# Optimum fluorine density for excimer gain: margin comments

> **The passage under comment.** In a KrF laser discharge, excimer formation scales as $x/(x+a)$ and the excimer lifetime as $b/(x+b)$. Here $x$ is the number density of F$_2$ molecules, $a$ is the scale of the competing losses and $b$ is the scale of quenching. The gain peaks at $x_0=\sqrt{ab}$, with relative value $b/(\sqrt a+\sqrt b)^2$.

**1. On "formation scales as $x/(x+a)$".** The fraction is a branching ratio, and it follows from one balance. Take a spatially uniform discharge in which excited krypton atoms Kr$^*$, the precursors, are produced at a rate $S$ per unit volume. Let $S$ be independent of $x$. A precursor disappears in one of two ways:

- it reacts with fluorine, $\mathrm{Kr^*+F_2\to KrF^*+F}$, with rate coefficient $k_f$;
- it is lost through any other channel, at a total frequency $\nu_c$ that is independent of $x$.

Treat $x$ as constant during the pulse. The precursor density $P$ then obeys

$$\frac{dP}{dt}=S-(k_f x+\nu_c)P .$$

In the steady state the left side is zero, so $P=S/(k_f x+\nu_c)$. Each reaction with F$_2$ yields one excimer, and the formation rate per unit volume is

$$k_f xP=S\,\frac{k_f x}{k_f x+\nu_c}=S\,\frac{x}{x+a},\qquad a=\frac{\nu_c}{k_f}.$$

Thus $a$ is the fluorine density at which half of the precursors become excimers. It is a ratio of a frequency to a rate coefficient, which gives it the unit of a density.

**2. On "lifetime scales as $b/(x+b)$".** The gas is filled to a fixed total particle density $n$, so each added F$_2$ molecule replaces a buffer atom. Let an excimer radiate at rate $A$, and let it be quenched with coefficient $k_m$ by buffer atoms and $k_F>k_m$ by F$_2$. Its total decay rate is

$$A+k_m(n-x)+k_F x=\gamma_0+k_q x,$$

$$\gamma_0=A+k_m n,\qquad k_q=k_F-k_m .$$

The coefficient $k_q$ is therefore the excess of fluorine quenching over buffer quenching. With $\tau_0=1/\gamma_0$, the lifetime is

$$\tau=\frac{1}{\gamma_0+k_q x}=\tau_0\,\frac{b}{x+b},\qquad b=\frac{\gamma_0}{k_q}.$$

At $x=b$ the lifetime has dropped to half of $\tau_0$. Buffer quenching is already contained in $\tau_0$, so $\tau_0$ is shorter than the radiative lifetime $1/A$ whenever $k_m n>0$.

**3. On the step from these two factors to "gain".** The excimer density $N$ obeys

$$\frac{dN}{dt}=k_f xP-(\gamma_0+k_q x)N .$$

In the steady state, $N$ equals formation rate times lifetime. Two further premises turn $N$ into a gain coefficient. The lower laser level is empty, and the light is too weak to change $N$. With stimulated-emission cross section $\sigma$, the small-signal gain per unit length is

$$g=\sigma N=g_0\,G(x),\qquad g_0=\sigma S\tau_0,$$

$$G(x)=\frac{x}{x+a}\,\frac{b}{x+b}.$$

The two factors multiply because the second process acts on the product of the first. Fluorine raises the number of excimers made and shortens the time for which each one survives.

**4. On using a steady state in a pulsed discharge.** The same function $G$ governs a pulse of any shape, provided that the gain is integrated over time. Let $S(t)$ have a finite time integral, and let $P$ and $N$ vanish before the pulse and long after it. Integrating both balances over all times makes the derivative terms vanish:

$$0=\int S\,dt-(k_f x+\nu_c)\int P\,dt,$$

$$0=k_f x\int P\,dt-(\gamma_0+k_q x)\int N\,dt .$$

Eliminating $\int P\,dt$ and multiplying by $\sigma$ gives

$$\int g\,dt=\sigma\tau_0\,G(x)\int S\,dt .$$

The coefficients must stay constant during the pulse, but no steady state is needed. The time-integrated gain consequently peaks at the same fluorine density as the steady gain.

**5. On "peaks at $\sqrt{ab}$".** For $x>0$ the function $G$ is positive, so its stationary points are those of $\ln G$. Differentiation gives

$$\frac{d\ln G}{dx}=\frac1x-\frac1{x+a}-\frac1{x+b}.$$

Setting this to zero and multiplying by $x(x+a)(x+b)$ gives

$$(x+a)(x+b)=x(x+b)+x(x+a).$$

The left side is $x^2+(a+b)x+ab$ and the right side is $2x^2+(a+b)x$. The linear terms cancel, which leaves $x^2=ab$. The positive root is $x_0=\sqrt{ab}$.

The cancellation explains why the sum $a+b$ is absent from the position of the peak. It does enter the height.

**6. On whether the stationary point is the highest point.** A rearrangement settles this without a second derivative. Divide numerator and denominator of $G$ by $x$:

$$G(x)=\frac{b}{x+a+b+ab/x}.$$

Completing the square in $\sqrt x$ uses

$$x+\frac{ab}{x}=\left(\sqrt x-\sqrt{\frac{ab}{x}}\right)^2+2\sqrt{ab},$$

and $a+b+2\sqrt{ab}=(\sqrt a+\sqrt b)^2$. Hence

$$G(x)=\frac{b}{\left(\sqrt x-\sqrt{ab/x}\right)^2+(\sqrt a+\sqrt b)^2}.$$

The first square is never negative, and it vanishes exactly when $x=\sqrt{ab}$. The denominator is then smallest. The point is the unique global maximum over all positive densities, with

$$G_{\max}=\frac{b}{(\sqrt a+\sqrt b)^2}=\frac{1}{\left(1+\sqrt{a/b}\right)^2}.$$

**7. On "relative value".** The reference is $g_0=\sigma S\tau_0$. This is the gain that would result if every precursor became an excimer and fluorine caused no excess quenching. Both factors of $G$ are below 1 for positive $x$, $a$ and $b$, so the reference is not reached at any finite fluorine density.

The choice of reference also explains why the formula for the height is not symmetric in $a$ and $b$. The numerator $b$ comes from writing the lifetime relative to $\tau_0$. Exchanging the values of $a$ and $b$ leaves $x_0$ unchanged, but it multiplies $G_{\max}$ by $a/b$. The height depends on the ratio $a/b$, whereas the position depends on the product $ab$.

**8. On what is balanced at the optimum.** Call the formation factor $F(x)=x/(x+a)$ and the lifetime factor $L(x)=b/(x+b)$. Replacing $x$ by $ab/x$ exchanges them:

$$F\!\left(\frac{ab}{x}\right)=\frac{ab/x}{ab/x+a}=\frac{b}{b+x}=L(x),$$

and applying the replacement once more gives $L(ab/x)=F(x)$. At $x_0$ the replacement changes nothing, so the two factors are equal there:

$$F(x_0)=L(x_0)=\frac{\sqrt b}{\sqrt a+\sqrt b}.$$

The optimum is the density at which the fraction of precursors lost to competing channels equals the fraction of lifetime lost to excess quenching. Squaring the common factor returns $G_{\max}$.

The exchange also locates the optimum from two densities of equal gain. Suppose $G(x_1)=G(x_2)$ with $x_1\ne x_2$. The form of $G$ in comment 6 requires $x_1+ab/x_1=x_2+ab/x_2$, or

$$(x_1-x_2)\left(1-\frac{ab}{x_1x_2}\right)=0 .$$

Therefore $x_1x_2=ab$ and $x_0=\sqrt{x_1x_2}$. The optimum is the geometric mean of the two densities, and neither $a$ nor $b$ has to be known separately.

**9. On how sharply the gain peaks.** The natural variable is the logarithm of the density. Put $x=x_0e^u$. Then $x+ab/x=2\sqrt{ab}\cosh u$, and

$$G=\frac{b}{a+b+2\sqrt{ab}\cosh u}.$$

This is even in $u$: too much fluorine by a given factor costs as much gain as too little by the same factor. To find where the gain has fallen to a fraction $f$ of its peak, with $0<f<1$, set $G=fG_{\max}$:

$$a+b+2\sqrt{ab}\cosh u=\frac{(\sqrt a+\sqrt b)^2}{f}.$$

Subtracting $(\sqrt a+\sqrt b)^2$ from both sides and dividing by $2\sqrt{ab}$ gives

$$\cosh u_f=1+\frac{1-f}{f}\,\frac{(\sqrt a+\sqrt b)^2}{2\sqrt{ab}} .$$

The gain stays at or above $fG_{\max}$ for densities from $x_0e^{-u_f}$ to $x_0e^{u_f}$.

**10. On gain as distinct from extracted power.** The passage concerns weak light. Now let the beam have a fixed intensity $I$ and photon energy $h\nu$. Each excimer then undergoes stimulated emission at rate $W=\sigma I/(h\nu)$, and its decay rate becomes $\gamma_0+W+k_q x$. The steady density is

$$N=\frac{S}{k_q}\,\frac{x}{(x+a)(x+b_W)},\qquad b_W=b+\frac{W}{k_q}.$$

The power extracted per unit volume is $h\nu WN$. At fixed $W$ its dependence on $x$ is that of $G$ with $b$ replaced by $b_W$, so it peaks at

$$x_W=\sqrt{a\,b_W}=x_0\sqrt{1+\frac{W}{\gamma_0}} .$$

The last form uses $b=\gamma_0/k_q$. Stimulated emission competes with quenching, and the fluorine density that maximizes extraction at fixed intensity lies above the one that maximizes small-signal gain.

**11. On absorption by the fluorine itself.** Suppose that F$_2$ absorbs at the laser wavelength with cross section $\sigma_a>0$. The net small-signal gain is

$$g_{\rm net}(x)=g_0G(x)-\sigma_a x .$$

Above $x_0$ both terms are lower than at $x_0$, so no maximum of $g_{\rm net}$ lies there. At $x_0$ the slope of $G$ is zero and the slope of $g_{\rm net}$ is $-\sigma_a$. The maximum has therefore moved below $\sqrt{ab}$. At $x=0$ the slope is $g_0/a-\sigma_a$. If $g_0>\sigma_a a$, the net gain rises from zero, and its maximum lies strictly between $0$ and $\sqrt{ab}$.

**12. On density as distinct from concentration.** A gas recipe specifies the fraction $y=x/n$. Inserting the definitions of $a$, $b$ and $\gamma_0$ gives

$$y_0^2=\frac{ab}{n^2}=\frac{\nu_c\,(A+k_m n)}{k_fk_q\,n^2}.$$

Hold the temperature and the rate coefficients fixed. If $\nu_c$ does not depend on $n$, the right side is a sum of terms in $1/n^2$ and $1/n$, and the optimum fraction falls as the pressure rises. If the competing loss is a three-body process with $\nu_c=\kappa n^2$ and constant $\kappa$, then

$$y_0^2=\frac{\kappa(A+k_m n)}{k_fk_q},$$

and for $k_m>0$ the optimum fraction rises with pressure. A fraction optimized at one pressure thus carries over to another only with a statement about the competing loss.

**13. A model discharge at 1.5 bar.** Let the gas be ideal and at 300 K. Its total density is $n=p/(k_BT)=$ 3.62 × 10¹⁹ cm$^{-3}$. The following parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| Formation coefficient $k_f$ | 8 × 10⁻¹⁰ cm$^3$/s |
| Competing loss frequency $\nu_c$ | 5 × 10⁶ s$^{-1}$ |
| Radiative lifetime $1/A$ | 7 ns |
| Buffer quenching $k_m$ | 2 × 10⁻¹² cm$^3$/s |
| Excess fluorine quenching $k_q$ | 6 × 10⁻¹⁰ cm$^3$/s |
| Stimulated-emission cross section $\sigma$ | 2.5 × 10⁻¹⁶ cm$^2$ |
| Precursor production $S$ | 5 × 10²² cm$^{-3}$ s$^{-1}$ |

The decay rate without excess fluorine quenching is $\gamma_0=$ 2.15 × 10⁸ s$^{-1}$, so $\tau_0=$ 4.64 ns. The two scales are

- $a=\nu_c/k_f=$ 6.25 × 10¹⁵ cm$^{-3}$,
- $b=\gamma_0/k_q=$ 3.59 × 10¹⁷ cm$^{-3}$.

The optimum density is $x_0=\sqrt{ab}=$ 4.74 × 10¹⁶ cm$^{-3}$. This is a fraction of 0.131 % of the gas, or a fluorine partial pressure of 196 Pa. The relative peak value is $G_{\max}=$ 0.780. With $g_0=$ 0.0581 cm$^{-1}$, the peak gain is 0.0453 cm$^{-1}$.

The balance of comment 8 appears in the factors:

| $x/x_0$ | $F$ | $L$ | $G=FL$ |
|---|---|---|---|
| 1/4 | 0.654 | 0.968 | 0.634 |
| 1 | 0.883 | 0.883 | 0.780 |
| 4 | 0.968 | 0.654 | 0.634 |

The outer rows exchange $F$ and $L$ and have the same product. For $f=$ 0.95, comment 9 gives $e^{u_f}=$ 2.01. The gain therefore stays at or above this fraction of its peak from 2.35 × 10¹⁶ cm$^{-3}$ to 9.54 × 10¹⁶ cm$^{-3}$. At a beam intensity for which $W=\gamma_0$, the extracted power peaks at $\sqrt2\,x_0=$ 6.70 × 10¹⁶ cm$^{-3}$.

The formation factor $F$ rises with fluorine density while the lifetime factor $L$ falls, and the two cross at $x_0$, where their product $G$ peaks. On the logarithmic density axis, $G$ falls off symmetrically on both sides of $x_0$. The curves are drawn for the model discharge at 1.5 bar and 300 K, with the assumed parameters held fixed.

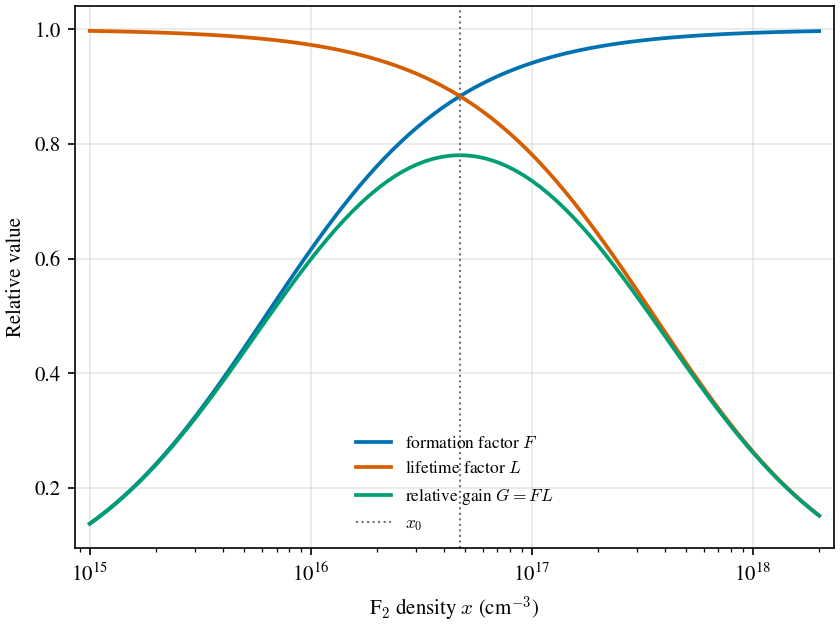

